# Dissolution valence from the mass change in displacement plating

When germanium is dipped into a chloroaurate solution, gold deposits and germanium dissolves. Two measured quantities fix how many electrons each lost germanium atom has delivered to the gold: the mass gain $\Delta m$ of the sample and the amount $N$ of gold deposited. The result derived here is

$$z=\frac{n\,M_S}{M_N-\Delta m/N},$$

where $M_N$ is the molar mass of the plated (noble) metal, $n$ the number of electrons that each of its ions takes up, $M_S$ the molar mass of the substrate, and $z$ the effective dissolution valence.

## Conventions and premises

Amounts $N$ and $N_S$ are in moles and count atoms: $N$ for deposited metal, $N_S$ for substrate atoms that have left the sample. The mass gain $\Delta m$ is the final mass of the solid sample minus its initial mass, so a positive value means that the sample has become heavier. The mass gain per mole of deposit is written

$$\mu=\frac{\Delta m}{N}.$$

The effective dissolution valence is defined as the number of electrons taken up by the depositing metal per substrate atom removed:

$$z\equiv\frac{nN}{N_S}. \tag{1}$$

The mass balance rests on three premises.

1. **The deposit stays.** All $N$ moles of reduced metal remain on the sample.
2. **The substrate product leaves.** Every oxidised substrate atom goes into solution and takes its mass with it.
3. **Nothing else is weighed.** No trapped solution, salt or adsorbed layer contributes to $\Delta m$.

A fourth premise is needed to read $z$ as an oxidation number.

4. **The electrons balance.** The sample has no external lead, its net charge is the same before and after, and the electrons released by the substrate all go to the depositing metal, which receives electrons from no other source.

Premises 1 to 3 give the formula for $z$ as defined in (1). Premise 4 gives it its chemical meaning. Keeping the two apart shows later which fault affects which statement.

## The two half-reactions

In the chloroaurate ion $\mathrm{AuCl_4^-}$ each chloride counts as $-1$ and the whole ion has charge $-1$. Gold therefore has oxidation number $-1+4=+3$, and its reduction to metal takes three electrons:

$$\mathrm{AuCl_4^-}+3e^-\rightarrow \mathrm{Au}+4\,\mathrm{Cl^-},\qquad n=3.$$

The substrate half-reaction is written with an open valence, because this is the quantity sought:

$$\mathrm{Ge}\rightarrow \mathrm{Ge}(z)+z\,e^-.$$

Here $\mathrm{Ge}(z)$ stands for any dissolved species in which germanium has oxidation number $z$. Its ligands come from the solution and stay in the solution, so they do not enter the mass of the sample. The formula therefore needs no knowledge of which ligands are bound.

As a concrete case, suppose that the product is dissolved $\mathrm{Ge(OH)_4}$, with germanium at $+4$. Three germanium atoms then release twelve electrons, which reduce four chloroaurate ions:

$$3\,\mathrm{Ge}+4\,\mathrm{AuCl_4^-}+12\,\mathrm{H_2O}\rightarrow 3\,\mathrm{Ge(OH)_4}+4\,\mathrm{Au}+16\,\mathrm{Cl^-}+12\,\mathrm{H^+}.$$

Each element balances, and the charge is $-4$ on both sides. The sample gains four gold atoms and loses three germanium atoms. This case serves below as a check.

## Derivation

**Step 1: mass balance.** By premise 1 the sample gains the mass $NM_N$. By premise 2 it loses the mass $N_SM_S$. By premise 3 there is no further term, so

$$\Delta m=NM_N-N_SM_S. \tag{2}$$

**Step 2: amount of substrate removed.** Equation (2) is linear in $N_S$ and gives

$$N_S=\frac{NM_N-\Delta m}{M_S}. \tag{3}$$

The weighing thus counts the lost substrate atoms once the deposit has been counted separately.

**Step 3: valence.** Inserting (3) into the definition (1) gives

$$z=\frac{nN\,M_S}{NM_N-\Delta m}.$$

Dividing numerator and denominator by $N$, which is positive, yields

$$\boxed{\,z=\frac{n\,M_S}{M_N-\mu},\qquad \mu=\frac{\Delta m}{N}\,} \tag{4}$$

**Step 4: inverse relation.** Solving (4) for the mass gain per mole of deposit gives

$$\mu=M_N-\frac{n}{z}M_S. \tag{5}$$

The factor $n/z$ is the number of substrate atoms exchanged for one deposited atom.

**Check with the concrete case.** Four moles of gold replace three moles of germanium, so $\mu=(4M_N-3M_S)/4=M_N-\tfrac34M_S$. Equation (4) returns $z=3M_S/(\tfrac34M_S)=4$, the oxidation number assumed in the reaction.

## Reading the sign and size of the mass change

By (5), $\mu$ rises with $z$: a higher valence means that fewer substrate atoms are lost for each deposited atom. Three cases follow.

- **No mass change.** Setting $\mu=0$ gives the valence $z_0=nM_S/M_N$. At this valence the deposit replaces exactly the mass that dissolves.
- **Gain or loss.** For $z>z_0$ the sample becomes heavier, and for $z<z_0$ it becomes lighter. Equation (4) holds for both signs of $\Delta m$.
- **Upper bound.** Since $N_S$ cannot be negative, (2) requires $\mu\le M_N$. As $\mu$ approaches $M_N$ from below, $z$ grows without bound, because the metal deposits while almost no substrate is lost. A reading with $\mu>M_N$ contradicts the premises or contains a measuring error.

The gains expected for neighbouring integer valences differ by

$$\mu(z+1)-\mu(z)=nM_S\left(\frac1z-\frac1{z+1}\right)=\frac{nM_S}{z(z+1)}.$$

This spacing shrinks as $z$ rises, so telling 3 from 4 requires a finer measurement than telling 2 from 3.

The effective valence $z$ climbs ever more steeply as the mass gain per mole of deposit $\mu$ increases. The curve shows (4) for gold on germanium, with $n=3$, $M_N$ = 196.967 g/mol and $M_S$ = 72.630 g/mol held fixed. Its crossings with the lines for valences 2, 3 and 4 move closer together along the $\mu$ axis, and at $\mu=0$ it passes through $z_0$ = 1.11.

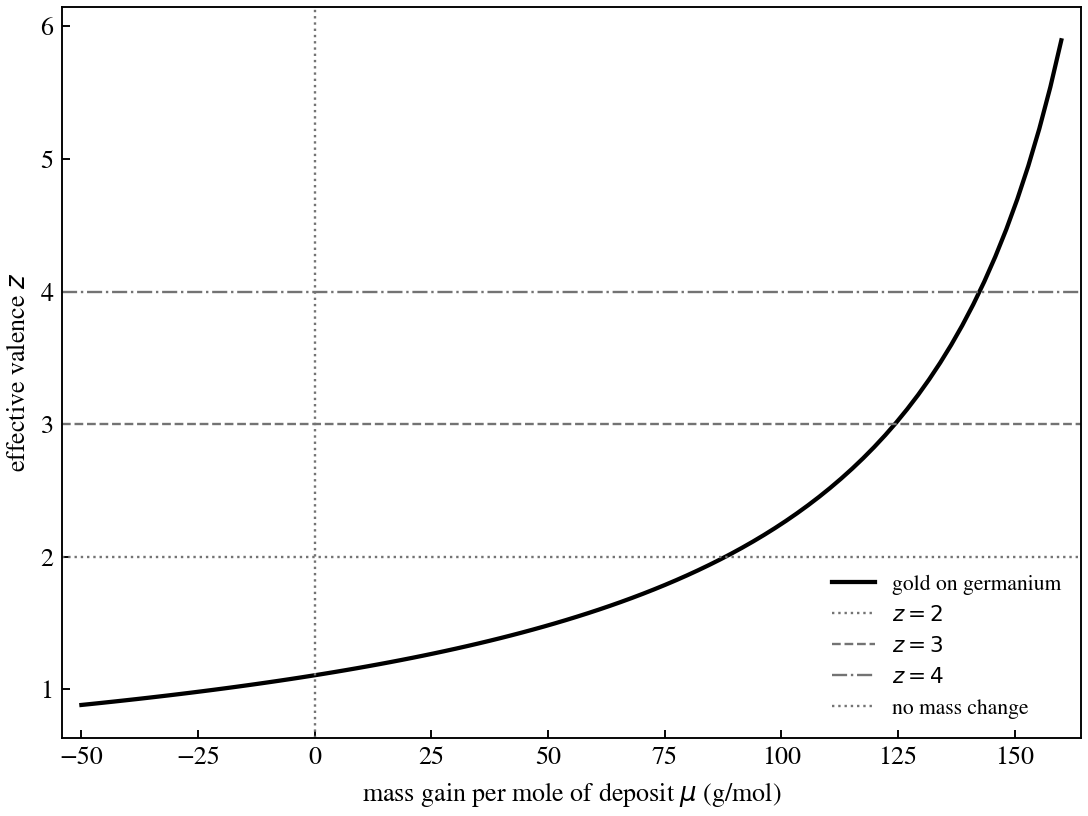

## What the effective valence means chemically

Let a fraction $x_i$ of the removed substrate atoms leave with oxidation number $z_i$, where $\sum_i x_i=1$. The electrons released are $N_S\sum_i x_iz_i$. Under premise 4 they equal $nN$, and (1) becomes

$$z=\bar z\equiv\sum_i x_iz_i. \tag{6}$$

The effective valence is then the arithmetic mean of the oxidation numbers, taken over the removed atoms. A non-integer result does not require an atom with a non-integer oxidation number. If a share $p$ of the atoms leaves with valence 2 and the rest with valence 4, then $z=4-2p$.

Now drop premise 4 and keep the other three. Let $E_o$ be the moles of electrons consumed by processes other than deposition. Examples are the reduction of protons to hydrogen, the reduction of dissolved oxygen, and the reduction of gold(III) to gold(I) that stays in solution. Let $E_r$ be the moles of electrons supplied by a dissolved reducing agent. With the net charge of the sample unchanged, electrons supplied equal electrons consumed:

$$\bar zN_S+E_r=nN+E_o.$$

Dividing by $N_S$ and using (1) gives

$$z=\bar z+\frac{E_r-E_o}{N_S}. \tag{7}$$

Competing reductions lower the effective valence below the mean oxidation number, and a reducing agent in the bath raises it. For $E_r=0$ the same balance can be written with the share of electrons that reach the deposit,

$$\varepsilon=\frac{nN}{nN+E_o},\qquad z=\varepsilon\,\bar z. \tag{8}$$

Mass gain and deposited amount determine $N_S$ and hence $z$, and nothing more. A mixture of oxidation numbers and a competing reduction that give the same $z$ cannot be told apart by these two measurements.

## When the valence changes during plating

Let $m(N)$ be the mass gain after $N$ moles have deposited, with $m(0)=0$. Applying (2) to a small further deposit $dN$ gives $dm=M_N\,dN-M_S\,dN_S$. The local valence is $z_{\rm loc}=n\,dN/dN_S$, so

$$z_{\rm loc}(N)=\frac{nM_S}{M_N-dm/dN}. \tag{9}$$

The slope of the mass curve takes the place of the ratio $\Delta m/N$. Integrating $dm/dN=M_N-nM_S/z_{\rm loc}$ from 0 to $N$ and dividing by $N$ gives

$$\frac{\Delta m}{N}=M_N-nM_S\,\frac1N\int_0^N\frac{dN'}{z_{\rm loc}(N')}.$$

Comparison with (5) shows that the overall valence is a harmonic mean over the deposited amount:

$$\frac1z=\frac1N\int_0^N\frac{dN'}{z_{\rm loc}(N')}. \tag{10}$$

This agrees with the arithmetic mean in (6), because the weights differ. Equation (6) weights by substrate atoms removed, and $dN_S=n\,dN/z_{\rm loc}$ converts one weighting into the other:

$$\frac1{N_S}\int z_{\rm loc}\,dN_S=\frac{nN}{N_S}=z.$$

As an example, let $z_{\rm loc}$ change linearly with the deposited amount from $z_a$ to $z_b\neq z_a$, both positive. The integral in (10) is elementary and gives

$$z=\frac{z_b-z_a}{\ln(z_b/z_a)}.$$

### Removing a constant offset

Suppose that the valence is constant, but the sample also undergoes a mass change $m_0$ unrelated to deposition, such as the loss of an initial surface film. The recorded gain is then $\Delta m=m_0+N(M_N-nM_S/z)$. If it is put into (4) uncorrected, the apparent valence $z_{\rm app}$ obeys

$$\frac1{z_{\rm app}}=\frac1z-\frac{m_0}{nM_SN}.$$

A film that is lost has $m_0<0$ and, by this relation, lowers the apparent valence. The error term falls as $1/N$. Two readings taken after the film has gone remove it altogether, because $m_0$ cancels in the slope

$$\frac{\Delta m_2-\Delta m_1}{N_2-N_1}=M_N-\frac{nM_S}{z},$$

which then replaces $\mu$ in (4).

## When oxide stays on the sample

Premise 2 fails if part of the oxidised substrate remains as a solid oxide. Let $\zeta$ be the oxidation number of all oxidised substrate atoms, and let a fraction $\theta$ of them stay as a water-free oxide. Premises 1 and 4 are kept, and the retained oxygen is the one addition to premise 3.

Electron balance fixes the amount oxidised as $N_{\rm ox}=nN/\zeta$. Oxygen counts as $-2$, so a neutral oxide holds $\zeta/2$ oxygen atoms per substrate atom. This oxygen comes from water, where it already has oxidation number $-2$, so its uptake consumes no electrons. The sample loses the substrate mass $(1-\theta)N_{\rm ox}M_S$ and gains the oxygen mass $\theta N_{\rm ox}(\zeta/2)M_O$, where $M_O$ is the molar mass of oxygen atoms. Inserting $N_{\rm ox}$ and dividing by $N$ gives

$$\mu=M_N-(1-\theta)\frac{nM_S}{\zeta}+\frac{n\theta M_O}{2}.$$

The valence cancels from the oxygen term: a higher valence binds more oxygen per atom but oxidises fewer atoms, in the same proportion. Solving for $\zeta$ yields

$$\zeta=\frac{n(1-\theta)M_S}{M_N-\mu+n\theta M_O/2}. \tag{11}$$

For $\theta=0$ this is (4). If (4) is applied although oxide has stayed, it returns a value $z$ that obeys

$$\frac1z=\frac{1-\theta}{\zeta}-\frac{\theta M_O}{2M_S}. \tag{12}$$

For $\theta>0$ the right side is smaller than $1/\zeta$. As long as it is positive, $z>\zeta$: retained oxide makes the valence look too high. This is opposite in sign to the effect of a competing reduction in (8).

## Propagation of measuring errors

Take $n$ and the molar masses as free of error. The logarithm of (4), written with $N$ and $\Delta m$, is

$$\ln z=\ln(nM_S)+\ln N-\ln(NM_N-\Delta m).$$

Its partial derivatives are

$$\frac{\partial\ln z}{\partial\Delta m}=\frac1{NM_N-\Delta m},$$

$$\frac{\partial\ln z}{\partial N}=\frac1N-\frac{M_N}{NM_N-\Delta m}=-\frac{\Delta m}{N(NM_N-\Delta m)}.$$

For $\Delta m\neq0$, small errors therefore combine to first order as

$$\frac{\delta z}{z}=\kappa\left(\frac{\delta\Delta m}{\Delta m}-\frac{\delta N}{N}\right),\qquad \kappa=\frac{\Delta m}{NM_N-\Delta m}=\frac{zM_N}{nM_S}-1. \tag{13}$$

The last form follows from (4) and (5). The factor $\kappa$ grows linearly with $z$. Equal relative errors of the same sign in $\Delta m$ and $N$ cancel, since (4) contains their ratio.

If the errors of $\Delta m$ and $N$ are independent, with standard uncertainties $u_m$ and $u_N$, their variances add:

$$u_z=z\,|\kappa|\sqrt{\left(\frac{u_m}{\Delta m}\right)^2+\left(\frac{u_N}{N}\right)^2}. \tag{14}$$

The deposited amount can be found from the bath. Let the bath volume $V$ be constant, let all gold that leaves the solution deposit on the sample, and let $c_0$ and $c_1$ be the total dissolved gold concentrations before and after. Then

$$N=V(c_0-c_1),\qquad u_N=\sqrt2\,V\,u_c, \tag{15}$$

where $V$ is taken as free of error and both concentrations have the same independent standard uncertainty $u_c$. The total concentration is required so that gold(I) remaining in solution is not counted as deposit.

## Numerical illustration: gold on germanium

The readings below are constructed for a model run, and the valence obtained belongs to that run. The atomic masses are 196.967 amu for gold, 72.630 amu for germanium and 15.999 amu for oxygen. Multiplied by the Avogadro constant they give the molar masses. Chloroaurate has $n=3$.

| Reading | Value | Standard uncertainty |
|---|---|---|
| bath volume $V$ | 50 cm³ | taken as zero |
| gold concentration before, $c_0$ | 0.2 mol/m³ | 0.0003 mol/m³ |
| gold concentration after, $c_1$ | 0.16 mol/m³ | 0.0003 mol/m³ |
| mass gain $\Delta m$ | 0.281 mg | 0.001 mg |

**Deposited amount.** Equation (15) gives $N$ = 2.00 × 10⁻⁶ mol with $u_N$ = 2.12 × 10⁻⁸ mol. The deposited gold has the mass $NM_N$ = 0.3939 mg.

**Germanium removed.** The recorded gain is smaller than the gold mass by 0.1129 mg. By (3) this is $N_S$ = 1.555 × 10⁻⁶ mol of germanium.

**Valence.** The gain per mole of gold is $\mu$ = 140.5 g/mol, and (4) gives

$z$ = 3.86.

The valence without mass change is $z_0$ = 1.11, so the gain in mass agrees with $z>z_0$.

**Uncertainty.** The error factor is $\kappa$ = 2.49, and (14) gives $u_z$ = 0.11. For comparison, (5) predicts these gains for the same deposited amount:

| Valence | Predicted $\Delta m$ in mg |
|---|---|
| 2 | 0.1760 |
| 3 | 0.2487 |
| 4 | 0.2850 |

The result lies more than five standard uncertainties above 3. It lies below 4 by more than one and less than two standard uncertainties.

**Interpretation.** If the difference from 4 is taken at face value, premises 1 to 3 leave at least two readings. With premise 4, a share $p=(4-z)/2$ = 7.1 % of the germanium atoms could have left with valence 2 and the rest with valence 4. Alternatively, all atoms left with valence 4, and by (8) a share $1-z/4$ = 3.5 % of the electrons went to competing reductions. Both give the same $N_S$, so the two measurements do not decide between them.

**Effect of retained oxide.** Let an assumed 5 % of the oxidised germanium stay on the sample as oxide. Equation (11) then turns the same readings into $\zeta$ = 3.59. The shift from $z$ exceeds two standard uncertainties, so in this model run the valence depends on whether premise 2 holds. With premises 1 to 4 in force, the run gives an effective dissolution valence of 3.86 with a standard uncertainty of 0.11.